## Appendix: Limits and scaling of the elastocapillary joining length

### Premises and conventions

Two parallel resist lines are treated as plates of height $L$ and thickness $h$, clamped to a rigid base, with a gap $d$ between their facing sides. All energies and forces are per unit length along the lines. The bending stiffness in plane strain is
$$B=\frac{Eh^3}{12(1-\nu^2)},$$
with Young's modulus $E$ and Poisson ratio $\nu$.

The lines are open from the base up to the distance $s$, measured along a plate, and joined from $s$ to the tip. The joined parts are straight, parallel and held by a film of rinse liquid whose thickness and volume tend to zero. The open part is dry, and gravity is left out. The liquid has surface tension $\gamma$ and contact angle $\theta<90^\circ$. By Young's law, wetting two facing sides lowers the energy by
$$\Gamma=2\gamma\cos\theta$$
per unit joined area. The zero of energy is the pair of straight, dry plates.

### The joining length

For small slopes, each plate moves sideways by $d/2$ between two ends of zero slope. Without distributed load its shape is
$$w(x)=\frac d2\left(\frac{3x^2}{s^2}-\frac{2x^3}{s^3}\right).$$
The bending energy of both plates is $2\cdot\frac B2\int_0^s w''^2\,dx=3Bd^2/s^3$, so
$$U(s)=\frac{3Bd^2}{s^3}-\Gamma(L-s),\qquad \frac{dU}{ds}=\Gamma-\frac{9Bd^2}{s^4}.$$
The stationary point is
$$s_0^4=\frac{9Bd^2}{\Gamma}=\frac{9Bd^2}{2\gamma\cos\theta}.$$
It is a minimum, since $U''(s_0)=36Bd^2/s_0^5>0$. If $L\le s_0$, then $dU/ds<0$ for every $s<L$: the edge of the joined zone runs to the tip and no joined length remains. A zipped state therefore requires $L>s_0$.

### Dimensional analysis

The quantities $s,B,d,\Gamma,L$ contain two independent dimensions, energy and length, which leaves three dimensionless groups. The height enters $U$ through the additive constant $-\Gamma L$, so it does not affect the position of an interior minimum. With the elastocapillary length
$$r=\sqrt{B/\Gamma},$$
the remaining relation is $s/r=f(D)$, where $D=d/r$.

For small slopes the elastic energy contains $B$ and $d$ only as $Bd^2$. The quantity $Bd^2/\Gamma$ is a length to the fourth power, which fixes $s\propto(Bd^2/\Gamma)^{1/4}$. The energy calculation supplies the factor:
$$s_0=\sqrt{3dr},\qquad s_0\propto E^{1/4}h^{3/4}d^{1/2}(\gamma\cos\theta)^{-1/4}.$$

### Short and tall lines

Let $\lambda=L/s_0$. Since $3Bd^2=\Gamma s_0^4/3$, the energy at the minimum is
$$U(s_0)=\Gamma s_0\left(\tfrac43-\lambda\right).$$
This gives three ranges:

- For $\lambda\le1$ there is no zipped state.
- For $1<\lambda<4/3$ the zipped state is a local minimum above the energy of the separate dry lines.
- For $\lambda>4/3$ it lies below that energy.

Sliding the edge from $s_0$ to the tip, with the joined remainder kept parallel, costs
$$\Delta U=\Gamma s_0\left(\lambda-\frac43+\frac1{3\lambda^3}\right).$$
Just above the threshold, with $\delta=\lambda-1$, expansion gives $\Delta U=\Gamma s_0(2\delta^2+\dots)$. For tall lines $\Delta U\to\Gamma(L-4s_0/3)$, and the joined fraction of the height is $1-s_0/L$.

### Wide gaps: large slopes

Now let the plates be inextensible and free of shear, with the slope angle $\psi$ along the arc arbitrary. The sideways offset is imposed by a multiplier $F$, the horizontal force. Each plate then has the Lagrangian $\frac B2\psi'^2-F\sin\psi$, with $\psi=0$ at both ends. Its first integral is
$$\tfrac B2\psi'^2+F\sin\psi=\text{const}.$$
Half of $\Gamma$ belongs to each plate, so stationarity with respect to the free edge $s$ gives $B\psi'(s)^2=\Gamma$. The constant is therefore $\Gamma/2$.

Let $m=\Gamma/(2F)$ be the sine of the largest slope angle, $0<m<1$. The substitution $\sin\psi=m(1-q^2)$ on each half of the open part turns the arc length and the offset $d/2$ into
$$\frac sr=4m\int_0^1\frac{dq}{\sqrt{1-m^2(1-q^2)^2}},\qquad
D=8m^2\int_0^1\frac{(1-q^2)\,dq}{\sqrt{1-m^2(1-q^2)^2}}.$$

**Small $D$.** Expansion in $m$ gives
$$\frac sr=4m\left(1+\frac{4m^2}{15}+\dots\right),\qquad D=\frac{16m^2}{3}\left(1+\frac{12m^2}{35}+\dots\right).$$
Eliminating $m$ yields
$$s=s_0\left(1+\frac{D}{56}+\dots\right).$$

**Large $D$.** Here $m\to1$. Both integrals diverge, but the difference $s/r-D/2$ tends to
$$4\int_0^1\frac{q\,dq}{\sqrt{2-q^2}}=4(\sqrt2-1).$$
Hence
$$s\to\frac d2+4(\sqrt2-1)\,r.$$
The leading term is the geometric minimum: each plate must span half the gap.

The leading laws $\sqrt{3dr}$ and $d/2$ meet at $d=12r$. The integrals give the following values.

| $m$ | $d/r$ | $s/r$ | $\sqrt{3D}$ | $\sqrt{3D}\,(1+D/56)$ | $D/2+4(\sqrt2-1)$ |
|---|---|---|---|---|---|
| 0.2 | 0.216 | 0.809 | 0.806 | 0.809 | 1.77 |
| 0.8 | 4.73 | 4.13 | 3.77 | 4.09 | 4.02 |
| 0.999 | 21.0 | 12.2 | 7.94 | 10.9 | 12.2 |

### Thick lines and narrow gaps: shear

Return to small slopes and add shear in Timoshenko's plate model, with the shear stiffness $S=\frac56\,\frac{E}{2(1+\nu)}\,h$ and no rotation of the cross-section at either end of the open part. A sideways force $F$ displaces the upper end by $Fs^3/(12B)+Fs/S$. Define
$$b=\frac{12B}{S}=\frac{12h^2}{5(1-\nu)}.$$
The elastic energy of both plates becomes $3Bd^2/(s^3+bs)$, and the edge condition is
$$\Gamma=\frac{3Bd^2(3s^2+b)}{(s^3+bs)^2}.$$
With $u=s^2$, the right side is proportional to $(3u+b)/[u(u+b)^2]$. Its logarithmic derivative is
$$\frac3{3u+b}-\frac1u-\frac2{u+b}<0,$$
because $3/(3u+b)<1/u$. There is thus one solution $s$, and it lies below $L$ precisely when $\Gamma$ exceeds the right side taken at $s=L$.

Let $\beta=b/s_0^2=b/(3dr)$.

**Small $\beta$.** The right side is $(9Bd^2/s^4)\,[1-5b/(3s^2)+\dots]$, so
$$s=s_0\left(1-\frac{5\beta}{12}+\dots\right).$$

**Large $\beta$.** The elastic energy tends to $Sd^2/(4s)$. Keeping the next term gives
$$s=\frac d2\sqrt{\frac S\Gamma}\left(1+\frac1{6\beta^2}+\dots\right)=\frac{s_0}{\sqrt{3\beta}}\left(1+\frac1{6\beta^2}+\dots\right).$$

The leading laws meet at $\beta=1/3$, that is, at $d=b/r$. At fixed $h$, $B$ and $\Gamma$, the square-root law in $d$ thus lies between a shear crossover at $b/r$ and a slope crossover at $12r$, provided $b<12r^2$.

### Contact angle

At fixed $\gamma$, let $s_w$ be the value of $s_0$ at $\theta=0$. Then $s_0=s_w(\cos\theta)^{-1/4}$. With angles in radians, the two ends of the range are
$$s_0=s_w\left(1+\frac{\theta^2}{8}+\dots\right)\quad(\theta\to0),$$
$$s_0=s_w\,\varepsilon^{-1/4}\left(1+\frac{\varepsilon^2}{24}+\dots\right)\quad(\varepsilon=\tfrac\pi2-\theta\to0).$$
The leading terms meet at $\varepsilon=1$, or $\theta=$ 32.7°. As $\theta\to90^\circ$, $s_0$ grows without bound and passes any fixed height $L$, so the zipped state is lost before neutral wetting is reached.

### Numbers for a model resist

The model lines have thickness $h=$ 20 nm, gap $d=$ 20 nm and height $L=$ 160 nm. The assumed parameters are $E=$ 3 GPa, $\nu=$ 0.35, $\gamma=$ 70 mN/m and $\theta=$ 60°. The results belong to this model.

| Quantity | Value |
|---|---|
| Bending stiffness $B$ | 2.28 × 10⁻¹⁵ J |
| Energy gain $\Gamma$ | 70 mJ/m² |
| Elastocapillary length $r$ | 180 nm |
| Joining length $s_0$ | 104 nm |
| Slope group $D$ | 0.111 |
| Shear group $\beta$ | 0.136 |
| Height ratio $\lambda$ | 1.54 |
| Energy $U(s_0)$ | −1.49 × 10⁻⁹ J/m |
| Cost $\Delta U$ of sliding the edge to the tip | 2.16 × 10⁻⁹ J/m |

The height ratio exceeds $4/3$, so in the bending law the zipped state has a lower energy than the separate dry lines. The first-order slope correction lengthens $s_0$ by 0.20 %, and the first-order shear correction shortens it by 5.7 %. Shear is the larger of the two. The full edge condition with shear gives $s=$ 98.1 nm.

The next table varies one parameter at a time from the model values. The middle column is the bending-law threshold $s_0=L$ at the stated height. The outer columns apply to lines tall enough to be joined, each with the other correction absent.

| Parameter | Shear crossover, $d=b/r$ | Threshold, $s_0=L$ | Slope crossover, $d=12r$ |
|---|---|---|---|
| $d$ (nm) | 8.18 | 47.3 | 2170 |
| $h$ (nm) | 119 | 35.5 | 0.880 |
| $E$ (GPa) | 0.502 | 16.8 | 2.56 × 10⁻⁴ |
| $\gamma$ (N/m) | 0.418 | 0.0125 | 821 |

A zipped state exists for $d$, $h$ and $E$ below their thresholds and for $\gamma$ above its threshold. When the gap of these lines is widened, the threshold is reached before the slope crossover.

The gap $d$ is varied on the horizontal axis, and the joining length for small slopes is plotted from the full edge condition with shear and from its two leading laws, at fixed $h=$ 20 nm, $E=$ 3 GPa, $\nu=$ 0.35, $\gamma=$ 70 mN/m and $\theta=$ 60°. The full result follows the shear law at narrow gaps and approaches the bending law at wide ones; the two laws cross at $d=$ 8.18 nm. A zipped state exists where the full curve lies below the horizontal line at $L=$ 160 nm.

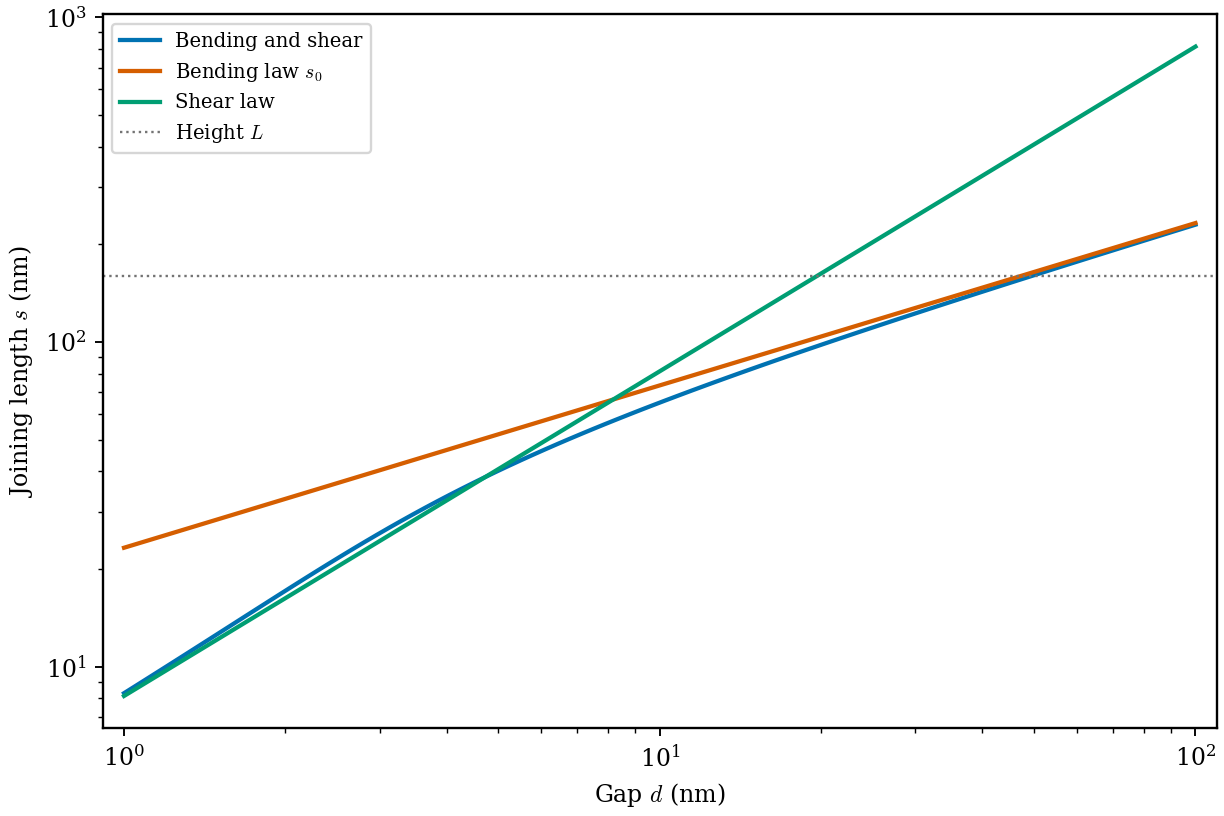

Shear lowers the threshold tension from 12.5 mN/m to 11.4 mN/m. A rinse whose tension is below the latter value, at the same contact angle, leaves the model lines without a zipped state. In the bending law the threshold tension is
$$\gamma_c=\frac{9Bd^2}{2L^4\cos\theta},$$
so doubling the height lowers the permitted tension by a factor of 16, while doubling the gap raises it by a factor of 4 and doubling the line thickness raises it by a factor of 8.